# Nucleation antibunching and the saturation of wire length fluctuations

## The model

An InAs wire grows under a liquid In droplet. Each new monolayer takes As out of the droplet, and the depleted droplet is slower to nucleate the next one. Five premises make this quantitative.

1. **Supply.** The droplet keeps a constant volume, its In being replenished. As atoms enter at a constant, noise-free current $J$ and leave by incorporation into the wire, with no evaporation.
2. **Growth.** Each nucleus instantly completes one monolayer of height $h$, which removes $n$ As atoms. After $k$ nucleations the wire has grown by $L=hk$.
3. **Nucleation.** Given the whole past, the probability of a nucleation in a time $dt$ is $W(N)\,dt$. Here $N$ is the present number of As atoms in the droplet and $W$ is an increasing function. The probability of two nucleations is of higher order in $dt$.
4. **Start.** At $t=0$ every wire has $k=0$ and every droplet holds the same number $N_0$, defined by $W(N_0)=r$. The rate $r=J/n$ is the supply in monolayers per unit time.
5. **Linear regime.** In all averages $W$ is replaced by its tangent at $N_0$. States in which this tangent would be negative are taken to carry no weight.

Angle brackets denote averages over an ensemble of such wires.

> **Predict.** A wire has grown $k$ monolayers by the time $t$. How much As does its droplet hold, and what is its nucleation rate?

Counting atoms in and out gives

$$N=N_0+Jt-nk=N_0-n(k-rt).$$

Inserting this into the tangent $W=r+W'(N_0)(N-N_0)$ gives

$$W=r\,[1-\varepsilon(k-rt)],\qquad \varepsilon=\frac{n\,W'(N_0)}{r}>0. \tag{1}$$

Each monolayer thus lowers the rate by $\varepsilon r$, and the supply restores it at a steady pace. Define the reduced time $\tau=rt$ and the lead $x=k-\tau$ of a wire over the supply. The nucleation rate per unit $\tau$ is then

$$w=1-\varepsilon x. \tag{2}$$

We seek the mean $\langle k\rangle$ and the variance $V=\langle k^2\rangle-\langle k\rangle^2$.

## Route 1: the master equation of the ensemble

Let $P_k(\tau)$ be the probability that a wire has $k$ monolayers, and write $w_k=1-\varepsilon(k-\tau)$. Probability enters state $k$ from $k-1$ and leaves it for $k+1$:

$$\frac{dP_k}{d\tau}=w_{k-1}P_{k-1}-w_kP_k. \tag{3}$$

The conventions are $P_{-1}=0$, $P_0(0)=1$, and $P_k(0)=0$ for $k>0$.

> **Predict.** Multiply (3) by a function $f(k)$ and sum over $k$. Which combination of values of $f$ appears?

Shifting the index of the gain term by one turns its sum into $\sum_k f(k+1)w_kP_k$. The loss term is $\sum_k f(k)w_kP_k$, so

$$\frac{d\langle f\rangle}{d\tau}=\big\langle w_k\,[f(k+1)-f(k)]\big\rangle. \tag{4}$$

An average changes by the rate of a jump times the change that the jump makes.

### The mean

For $f=k$ the bracket in (4) equals 1, and

$$\frac{d\langle k\rangle}{d\tau}=\langle w_k\rangle=1-\varepsilon(\langle k\rangle-\tau).$$

The mean lead therefore obeys $d\langle x\rangle/d\tau=-\varepsilon\langle x\rangle$. It starts at zero and stays there, so

$$\langle k\rangle=\tau,\qquad \langle w_k\rangle=1. \tag{5}$$

### The variance

> **Predict.** The feedback has dropped out of the mean. Will it drop out of the variance? Consider whether a wire that is ahead nucleates faster or slower than one that is behind.

For $f=k^2$ the bracket in (4) equals $2k+1$, so

$$\frac{d\langle k^2\rangle}{d\tau}=2\langle k\,w_k\rangle+\langle w_k\rangle.$$

Subtracting $d\langle k\rangle^2/d\tau=2\langle k\rangle\langle w_k\rangle$ leaves

$$\frac{dV}{d\tau}=2\big[\langle k\,w_k\rangle-\langle k\rangle\langle w_k\rangle\big]+\langle w_k\rangle.$$

The square bracket is the covariance of length and rate. Since $w_k$ is linear in $k$ with slope $-\varepsilon$, this covariance is $-\varepsilon V$: wires that are ahead nucleate more slowly. With (5),

$$\frac{dV}{d\tau}=1-2\varepsilon V. \tag{6}$$

Multiplication by $e^{2\varepsilon\tau}$ gives $d(Ve^{2\varepsilon\tau})/d\tau=e^{2\varepsilon\tau}$. Integrating from $V(0)=0$ and restoring $t$ yields

$$\boxed{\;\langle k\rangle=rt,\qquad V=\frac{1-e^{-2\varepsilon rt}}{2\varepsilon}\;} \tag{7}$$

> **Predict.** What does (7) become at short times, at long times and without feedback?

Expansion at short times gives $V=\tau-\varepsilon\tau^2+\dots$, and the limit $\varepsilon\to0$ at fixed time gives the Poisson value $V=rt$. For $\varepsilon>0$ the variance approaches the plateau $1/(2\varepsilon)$ with the time constant $1/(2\varepsilon r)$. On the plateau the two terms of (6), random nucleation and feedback, cancel.

## Route 2: the history of a single wire

This route starts again from (2) and follows one wire, without using $P_k$ or equations (3) to (7).

Cut the interval from 0 to $\tau$ into $M$ slots of width $\delta=\tau/M$, numbered $j=0,\dots,M-1$. Let $x_j$ be the lead at the start of slot $j$, and let $w_j=1-\varepsilon x_j$. The number $b_j$ of nucleations in the slot is 1 with probability $w_j\delta$, given the past, and 0 otherwise. Choose $\delta$ small enough that $\varepsilon\delta<1$ and $w_j\delta\le1$. Premise 3 is recovered as $\delta\to0$.

In one slot the wire gains $b_j$ monolayers and the supply advances by $\delta$:

$$x_{j+1}=x_j+b_j-\delta.$$

> **Predict.** Split $b_j$ into its expected value and a remainder. What does the expected part do to the lead?

Define the kick $\eta_j=b_j-w_j\delta$. Since $w_j\delta-\delta=-\varepsilon\delta\,x_j$,

$$x_{j+1}=a\,x_j+\eta_j,\qquad a=1-\varepsilon\delta. \tag{8}$$

The expected part shrinks the lead by the factor $a$ in every slot. Iteration from $x_0=0$ gives

$$x_M=\sum_{j=0}^{M-1}a^{M-1-j}\,\eta_j. \tag{9}$$

The lead is a sum of past kicks, each reduced according to its age.

### The statistics of the kicks

By its definition, $\eta_j$ has zero mean for any given past. Averaging (9), which holds for any number of slots, then gives $\langle x_j\rangle=0$ for all $j$. Hence $\langle k\rangle=\tau$ and $\langle w_j\rangle=1$.

> **Predict.** An early nucleation changes the probability of a later one. Are an early kick and a later kick correlated?

They are uncorrelated. For $i<j$, average $\eta_i\eta_j$ first over the outcome of slot $j$ with the past held fixed. The factor $\eta_i$ is then a constant and $\eta_j$ averages to zero, so $\langle\eta_i\eta_j\rangle=0$.

A variable that is 1 with probability $p$ and 0 otherwise has variance $p(1-p)$. Setting $p=w_j\delta$ and averaging over the past gives

$$\langle\eta_j^2\rangle=\langle w_j\delta\,(1-w_j\delta)\rangle=\delta-\delta^2\big(1+\varepsilon^2\langle x_j^2\rangle\big). \tag{10}$$

### Adding the kicks

Squaring (9) and averaging removes the cross terms:

$$\langle x_M^2\rangle=\sum_{j=0}^{M-1}a^{2(M-1-j)}\langle\eta_j^2\rangle.$$

Because $0<a<1$ and $\langle\eta_j^2\rangle\le\delta$, every $\langle x_j^2\rangle$ is at most $\tau$. The $\delta^2$ terms of (10) therefore contribute at most $M\delta^2(1+\varepsilon^2\tau)=\tau\delta(1+\varepsilon^2\tau)$ in magnitude, which vanishes as $\delta\to0$. What remains is a geometric series:

$$\delta\sum_{m=0}^{M-1}a^{2m}=\delta\,\frac{1-a^{2M}}{1-a^2}=\frac{1-(1-\varepsilon\tau/M)^{2M}}{\varepsilon\,(2-\varepsilon\tau/M)}.$$

> **Predict.** Let $M\to\infty$ at fixed $\tau$. What becomes of the numerator and the denominator?

The numerator tends to $1-e^{-2\varepsilon\tau}$ and the denominator to $2\varepsilon$. Since $k$ and $x$ differ by the fixed number $\tau$, they have the same variance, and

$$V=\frac{1-e^{-2\varepsilon rt}}{2\varepsilon},$$

in agreement with (7). In this limit a kick of reduced age $u$ survives with the factor $e^{-\varepsilon u}$, and $V=\int_0^\tau e^{-2\varepsilon u}\,du$. The variance saturates because the contributions of old kicks decay while new ones arrive at a constant mean rate.

## Antibunching

Let $g(\tau_1,\tau_2)$ be the joint rate of nucleations at $\tau_1$ and at $\tau_2>\tau_1$, divided by the product of the two mean rates. Both mean rates are 1, so $g$ is the mean rate at $\tau_2$ among wires that nucleated at $\tau_1$. Independent events have $g=1$, and antibunching means $g<1$.

> **Predict.** One nucleation lowers $w$ by $\varepsilon$. Is $g$ equal to $1-\varepsilon$ just after it?

Selecting wires that nucleate at $\tau_1$ weights each by its rate, which favours those that lag. Their mean lead just before the event is $\langle wx\rangle/\langle w\rangle=-\varepsilon V(\tau_1)$, and just after it is $1-\varepsilon V(\tau_1)$. Later kicks have zero mean, so by (8) this lead decays as $e^{-\varepsilon(\tau_2-\tau_1)}$. Equation (2) then gives

$$g=1-\varepsilon\,[1-\varepsilon V(\tau_1)]\,e^{-\varepsilon(\tau_2-\tau_1)}. \tag{11}$$

Since $\varepsilon V<1/2$, we have $g<1$ at every finite delay. The depth of the dip is $\varepsilon$ at the start of growth and tends to $\varepsilon/2$ on the plateau.

On the plateau, the integral of $g-1$ over earlier and later delays is $-2\int_0^\infty(\varepsilon/2)e^{-\varepsilon u}\,du=-1$. Each nucleation is thus accompanied, on average, by one missing nucleation at other times.

## A model droplet

Take a hemispherical droplet on a wire of radius $R$. Let $\Omega$ be the volume per In–As pair in the solid, $\rho$ the number density of the liquid, and $c$ its As fraction at $N_0$. Then $n=\pi R^2h/\Omega$ and $N_0=\tfrac23\pi R^3\rho c$. With the logarithmic slope $q=d\ln W/d\ln N$ at $N_0$, equation (1) gives

$$\varepsilon=\frac{qn}{N_0}=\frac{3qh}{2\Omega\rho cR}.$$

At fixed $q$ and $c$, the plateau variance is therefore proportional to $R$.

The following values are all assumed, and the results belong to this model: $R$ = 100 nm, $h$ = 0.35 nm, $\Omega$ = 0.06 nm³, $\rho$ = 40 nm⁻³, $c$ = 0.05, $q$ = 2 and $r$ = 1 s⁻¹.

They give $n$ = 1.83 × 10⁵, $N_0$ = 4.19 × 10⁶ and $\varepsilon$ = 0.0875. The variance relaxes with a time constant of 5.71 s, and the standard deviation of the length, $h\sqrt V$, saturates at 0.837 nm.

| Time (s) | Mean length (nm) | $h\sqrt V$ (nm) | Poisson value $h\sqrt{rt}$ (nm) |
|---|---|---|---|
| 1 | 0.350 | 0.335 | 0.350 |
| 10 | 3.50 | 0.760 | 1.11 |
| 100 | 35 | 0.837 | 3.50 |
| 1000 | 350 | 0.837 | 11.1 |

## What each route assumes

**Both routes** use premises 1 to 5. Neither assumes a Gaussian distribution or a large $k$.

Premise 5 places a condition on $\varepsilon$. By (7), the root-mean-square deviation of $w$ from 1 is $\varepsilon\sqrt V<\sqrt{\varepsilon/2}$. The linear rate reaches zero at $x=1/\varepsilon$, more than $\sqrt{2/\varepsilon}$ standard deviations from the mean. For the model droplet these two bounds are 0.209 and 4.78. The condition $\varepsilon\ll1$ keeps the rate fluctuations small and the zero of the rate far from the mean at all times.

**Route 1** assumes that $k$ and $t$ determine the rate, so that (3) is a closed equation for $P_k$. This rests on the noise-free supply and the common starting composition. It also assumes that the sums for the first two moments converge and can be differentiated term by term. Linearity enters when the covariance is replaced by $-\varepsilon V$; a quadratic term in the rate would bring the third moment into (6).

**Route 2** assumes that the nucleation probability in a slot is fixed by the past, and that double events vanish as the slots shrink. It needs the kicks to be uncorrelated, which it proves, and does not need them to be independent. Linearity enters when the kicks are superposed in (9) and when $\langle w_j\rangle$ is set to 1. The rate need not be a function of $k$ and $t$, so this route extends to other starts and supplies, with $x=(N_0-N)/n$ as the As deficit of the droplet.

> **Predict.** Does the plateau survive if the droplets start with different compositions? Does it survive if the supply is noisy?

**Relaxing premise 4.** Let the initial deficit $x_0$ have zero mean and variance $V_0$. Equation (9) gains the term $a^Mx_0$, which is uncorrelated with the kicks, and now $k-\tau=x-x_0$. With $V$ still denoting the expression in (7),

$$\operatorname{Var}k=V+V_0\,(1-e^{-\varepsilon\tau})^2.$$

Droplets that start with the plateau spread $V_0=1/(2\varepsilon)$ give $\operatorname{Var}k=(1-e^{-\varepsilon\tau})/\varepsilon$. The variance still saturates, at twice the value for identical droplets.

**Relaxing premise 1.** Keep identical droplets, but let As atoms arrive as an independent Poisson stream. The supply in a slot, in monolayers, is then $\delta+\zeta_j$, where $\zeta_j$ has zero mean and variance $\delta/n$. Equation (8) gains the term $-\zeta_j$, and $k-\tau=x_M+\sum_j\zeta_j$. Each $\zeta_j$ thus enters $k$ with the weight $1-a^{M-1-j}$, which gives

$$\operatorname{Var}k=V+\frac1n\int_0^\tau(1-e^{-\varepsilon u})^2\,du.$$

The added term grows without bound but stays below $\tau/n$. With this supply the plateau holds in the window $1/(2\varepsilon)\ll rt\ll n/(2\varepsilon)$, whose ends for the model droplet are 5.71 and 1.05 × 10⁶ monolayers.

The standard deviation of the length, $h\sqrt{\operatorname{Var}k}$, levels off in all three cases with feedback, while the Poisson value $h\sqrt{rt}$ without feedback keeps rising; the curves are for the model droplet, with $\varepsilon$ = 0.0875 and $r$ = 1 s⁻¹. Identical droplets with a noise-free supply settle at 0.837 nm, and an initial spread $V_0=1/(2\varepsilon)$ raises this plateau to 1.18 nm. With a noisy supply the curve follows the lower plateau for several decades and then leaves it, the variance having doubled near $t=n/(2\varepsilon r)$ = 1.05 × 10⁶ s.

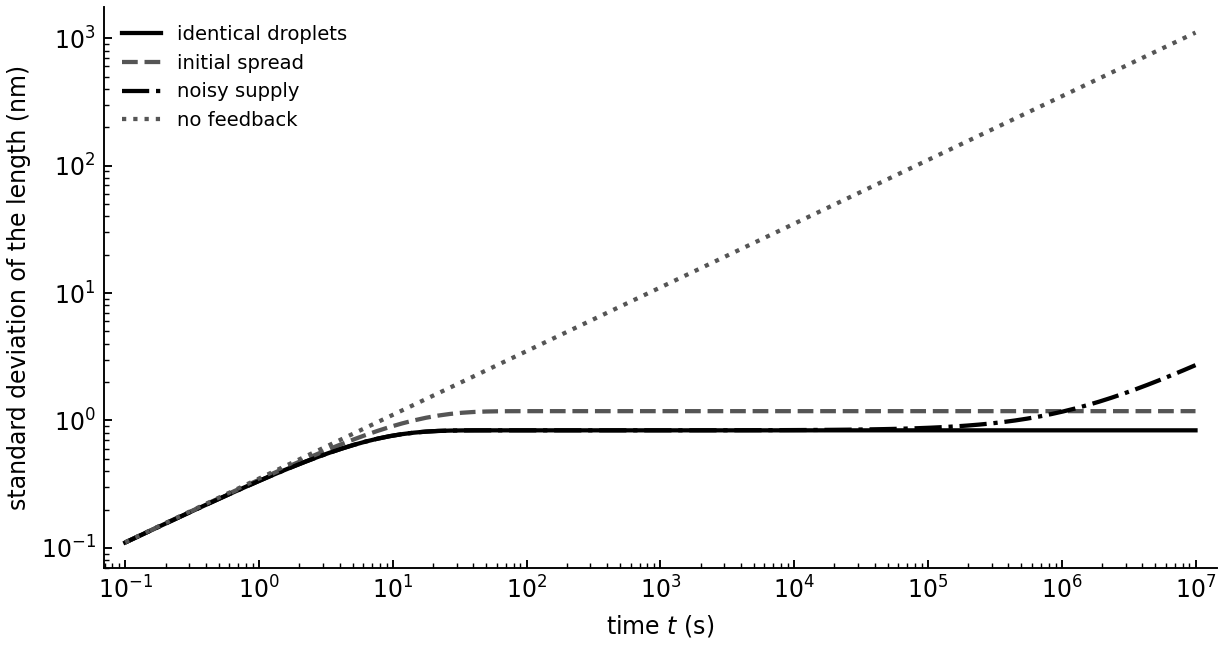

